An electron and a hole in an insulator can bind into an exciton, at an energy $E_b$ below the quasiparticle gap $E_g$. In time-dependent density-functional theory the simplest attraction that achieves this is the static kernel $-\alpha/q^2$, where $q$ is the wave vector and $\alpha$ a pure number. A pair of energy $E$ responds to light of frequency $\omega$ through a resonant term $1/(E-\omega)$ and an antiresonant term $1/(E+\omega)$ (with $\hbar=1$). The Tamm-Dancoff approximation (TDA) drops the second. What does that cost? The figure answers for a model with two parabolic bands, round parameter values and no local fields.

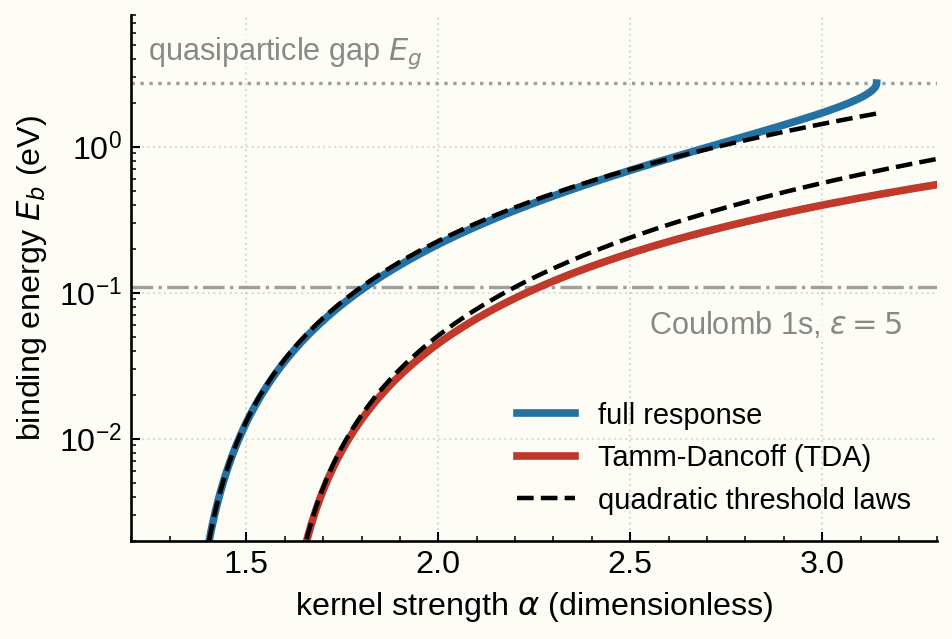

Go up the vertical at $\alpha = 1.8$, from the red curve to the blue. On this logarithmic axis the step is a little short of a full decade: the neglected term raises the binding energy nearly eightfold.

Yet the term itself is small. At $\omega = E_g$, summed over all pairs, it adds only 17% to the resonant response. The resonant sum stays finite there, because in three dimensions the density of pair states vanishes at the band edge. Binding sets in when $\alpha$ times the response reaches 1, so the extra 17% lowers the threshold from 1.571 to $1.571/1.17 \approx 1.34$.

The leverage comes from what happens next. Just above a threshold $\alpha_c$, the binding energy grows quadratically (dashed curves):

$$E_b \approx A\,E_g\left(\frac{\alpha}{\alpha_c}-1\right)^2,$$

with $A = 0.343$ for the full response and $0.25$ for the TDA. At $\alpha = 1.8$ the brackets are 0.342 and 0.146, and the ratio of binding energies is

$$\frac{0.343}{0.25}\left(\frac{0.342}{0.146}\right)^2 \approx 7.5,$$

which is very nearly the step you just climbed. Farther right the step shrinks to a factor of about 3.7 near $\alpha = 2.5$, then widens again as the blue curve turns upward. At fixed $\alpha$, the antiresonant term is nowhere negligible here.

Corrections to the quadratic law are another matter. For the full response they stay within about 5% up to $E_b \approx 1$ eV, more than a third of the gap. Only near the blue curve's upper end, where the binding energy reaches the gap and the assumed ground state becomes unstable, does the law fail badly. The red curve leaves its dashed partner much sooner; compare them where they cross the dash-dotted line, the binding energy of a screened Coulomb exciton.

That same line shows how to use the kernel. Read $\alpha$ where blue crosses it, then where red does: the TDA needs a value about a quarter larger for the same binding. A fitted $\alpha$ therefore belongs to the approximation in which it was fitted.